# Thermal correction to the quantum-well asymptote of interlayer coupling

**Question.** Two thick ferromagnets A and B are separated by a metallic spacer of thickness $D$. For a free-electron spacer at $T=0$, with weak reflection and large $D$, the coupling per area is

$$J_0\equiv E_{\rm P}-E_{\rm AP}=\frac{\hbar v_F k_F}{2\pi^2D^2}\,{\rm Im}\!\left[\Delta r_A\Delta r_B\,e^{2ik_FD}\right],\qquad \Delta r=\frac{r_\uparrow-r_\downarrow}{2}.$$

(a) Derive $J_0$ and mark where $T=0$ enters. (b) Drop that assumption and find the first correction. (c) Evaluate it for a free-electron model of an Fe/Ag/Fe trilayer with a 4 nm spacer at 300 K.

**Conventions.** P and AP denote parallel and antiparallel magnetisations. A positive $J$ favours AP. The amplitudes $r_A$, $r_B$ describe reflection back into the spacer, with phases referred to the interfaces. Spin is conserved, and reversing B exchanges $r_{B\uparrow}$ and $r_{B\downarrow}$. The spacer electrons have the free mass $m$, so $v_F=\hbar k_F/m$. The chemical potential is held at $\mu=E_F=\hbar^2k_F^2/2m$, and the reflection amplitudes do not depend on temperature.

## (a) The asymptote and the place of the assumption

**Step 1: counting states.** For one spin and one in-plane wave vector $\mathbf k_\parallel$, a round trip in the spacer multiplies the wave by

$$z=r_Ar_B\,e^{2ik_zD}.$$

The Friedel–Krein formula gives the change in the number of states below energy $\varepsilon$ due to interference between the interfaces:

$$\Delta N(\varepsilon)=-\frac1\pi\,{\rm Im}\ln(1-z)\simeq\frac1\pi\,{\rm Im}\,z .$$

The last form uses weak reflection, $|z|\ll1$.

**Step 2: energy.** At fixed $\mu$ the grand potential changes by $-\int f(\varepsilon)\,\Delta N(\varepsilon)\,d\varepsilon$, where $f$ is the Fermi function. At $T=0$ this is the energy measured relative to the electron reservoir; at $T>0$, $J$ denotes the difference in grand potential. In the difference between P and AP, the spin sums combine to

$$r_{A\uparrow}r_{B\uparrow}+r_{A\downarrow}r_{B\downarrow}-r_{A\uparrow}r_{B\downarrow}-r_{A\downarrow}r_{B\uparrow}=4\,\Delta r_A\Delta r_B .$$

With the in-plane density $d^2k_\parallel/4\pi^2$,

$$J=-\frac1{\pi^3}\,{\rm Im}\int d^2k_\parallel\int d\varepsilon\,f(\varepsilon)\,\Delta r_A\Delta r_B\,e^{2ik_zD}. \qquad (1)$$

**Step 3: the assumption.** Setting $T=0$ replaces $f(\varepsilon)$ by a step that ends the energy integral sharply at $E_F$. **This is where the assumption enters.**

Take $\Delta r_A\Delta r_B$ to be smooth, and analytic and bounded in the upper half of the complex $k_z$ plane. The path of integration can then be moved to $k_z=k_{zF}+iy$, with $y$ running from $\infty$ to 0. Here $k_{zF}$ is the value of $k_z$ at $E_F$. The integrand decays as $e^{-2yD}$, so for large $D$ the end point gives

$$\int^{E_F}\!d\varepsilon\,e^{2ik_zD}\simeq\frac{\hbar v_z}{2iD}\,e^{2ik_{zF}D}.$$

**Step 4: in-plane integral.** The phase is stationary at $k_\parallel=0$, where $k_{zF}\simeq k_F-k_\parallel^2/2k_F$ and $v_z\simeq v_F$. With a vanishing convergence factor,

$$\int_0^\infty 2\pi k_\parallel\,dk_\parallel\,e^{-ik_\parallel^2D/k_F}=\frac{\pi k_F}{iD}.$$

The two factors of $1/i$ give a minus sign, which cancels the one in (1). The result is $J_0$ as stated, with $\Delta r_A$ and $\Delta r_B$ taken at $E_F$ and $k_\parallel=0$.

## (b) The first thermal correction

**Step 5: a thermal average of zero-temperature results.** The Fermi function is a superposition of sharp steps:

$$f(\varepsilon)=\int dE\left(-\frac{\partial f}{\partial E}\right)\theta(E-\varepsilon).$$

Inserting this in (1) gives

$$J(T)=\int dE\left(-\frac{\partial f}{\partial E}\right)J_0(E),$$

where $J_0(E)$ is the zero-temperature coupling for a Fermi level at $E$.

**Step 6: expand the phase.** Put $E=\mu+\delta$. For free electrons,

$$k(E)=k_F+\frac{\delta}{\hbar v_F}-\frac{\delta^2}{2\hbar^2v_F^2k_F}+\dots$$

Define

$$x=\frac{2\pi k_BT\,D}{\hbar v_F}$$

and hold $x$ fixed as $k_FD\to\infty$. The thermal window then has $\delta\sim k_BT\propto\hbar v_F/D$. The linear term changes the phase $2kD$ by an amount that stays finite. The quadratic term changes it by an amount of order $1/(k_FD)$, and the relative change of the prefactor has the same order. At leading order the linear term in the phase is therefore sufficient.

**Step 7: average.** With $u=\delta/k_BT$ and $s=x/\pi$,

$$\int_{-\infty}^{\infty}\frac{e^{isu}}{4\cosh^2(u/2)}\,du=\frac{\pi s}{\sinh\pi s}.$$

The factor is real, so it leaves the phase of the oscillation unchanged:

$$J(T)=J_0\,\frac{x}{\sinh x}=J_0\left(1-\frac{x^2}{6}+\frac{7x^4}{360}-\dots\right).$$

The first correction is

$$\boxed{\frac{\delta J}{J_0}=-\frac{x^2}{6}=-\frac{2\pi^2}{3}\left(\frac{k_BT\,D}{\hbar v_F}\right)^2}$$

**Step 8: absolute form.** Multiplying by $J_0$ and using $k_F/v_F=m/\hbar$ gives

$$\delta J=-\frac{m(k_BT)^2}{3\hbar^2}\,{\rm Im}\!\left[\Delta r_A\Delta r_B\,e^{2ik_FD}\right].$$

The thickness cancels from the amplitude of $\delta J$. The relative correction grows as $D^2$ because the amplitude of $J_0$ falls as $1/D^2$.

## (c) Size for the 4 nm spacer

The model uses an assumed Fermi wave number $k_F=$ 12 nm$^{-1}$ and assumed spin asymmetries $|\Delta r_A|=|\Delta r_B|=$ 0.1. The numbers below therefore belong to this model trilayer. For a given $k_F$, the relative correction does not depend on the spin asymmetries.

| Quantity | Value |
|---|---|
| Fermi velocity $v_F$ | 1.39 × 10⁶ m/s |
| Thermal parameter $x$ | 0.711 |
| First correction, $x^2/6$ | 8.41 % |
| Reduction from the full factor, $1-x/\sinh x$ | 7.94 % |
| Amplitude of $J_0$ | 5.57 × 10⁻⁵ J/m² |
| Amplitude of $\delta J$ | 4.68 × 10⁻⁶ J/m² |

The first correction lowers the oscillation amplitude by 8.41 %. The full thermal factor lowers it by 7.94 %, which is less because the next term in the series is positive.

How far can the first correction stand in for the full thermal factor? The plot shows $J(T)/J_0$ against $x$ in both forms, with the model trilayer, a 4 nm spacer at 300 K, marked at $x=$ 0.711. The curves nearly coincide there, but at larger $x$ the first correction falls increasingly below the full factor and so overstates the thermal reduction.

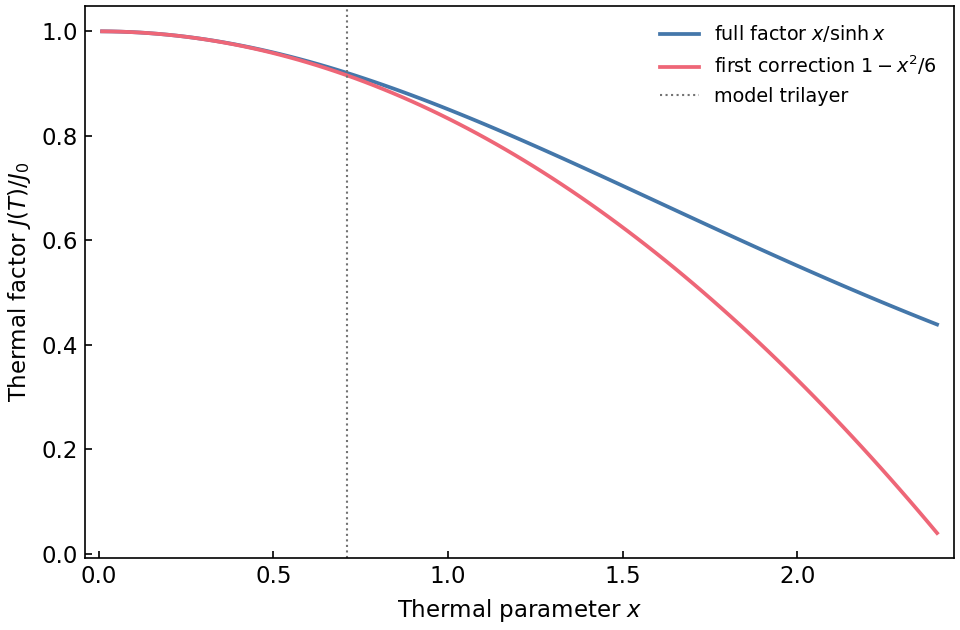

The expansion parameter for finite thickness is $1/(k_FD)=$ 0.0208. Corrections of that relative order are outside the leading-order result, both at $T=0$ and at $T>0$.

**Answer.** The assumption $T=0$ enters through the sharp Fermi edge. Without it, the coupling is multiplied by $x/\sinh x$, whose first correction is $-x^2/6$. For the model trilayer at 300 K this correction is a reduction of 8.41 %.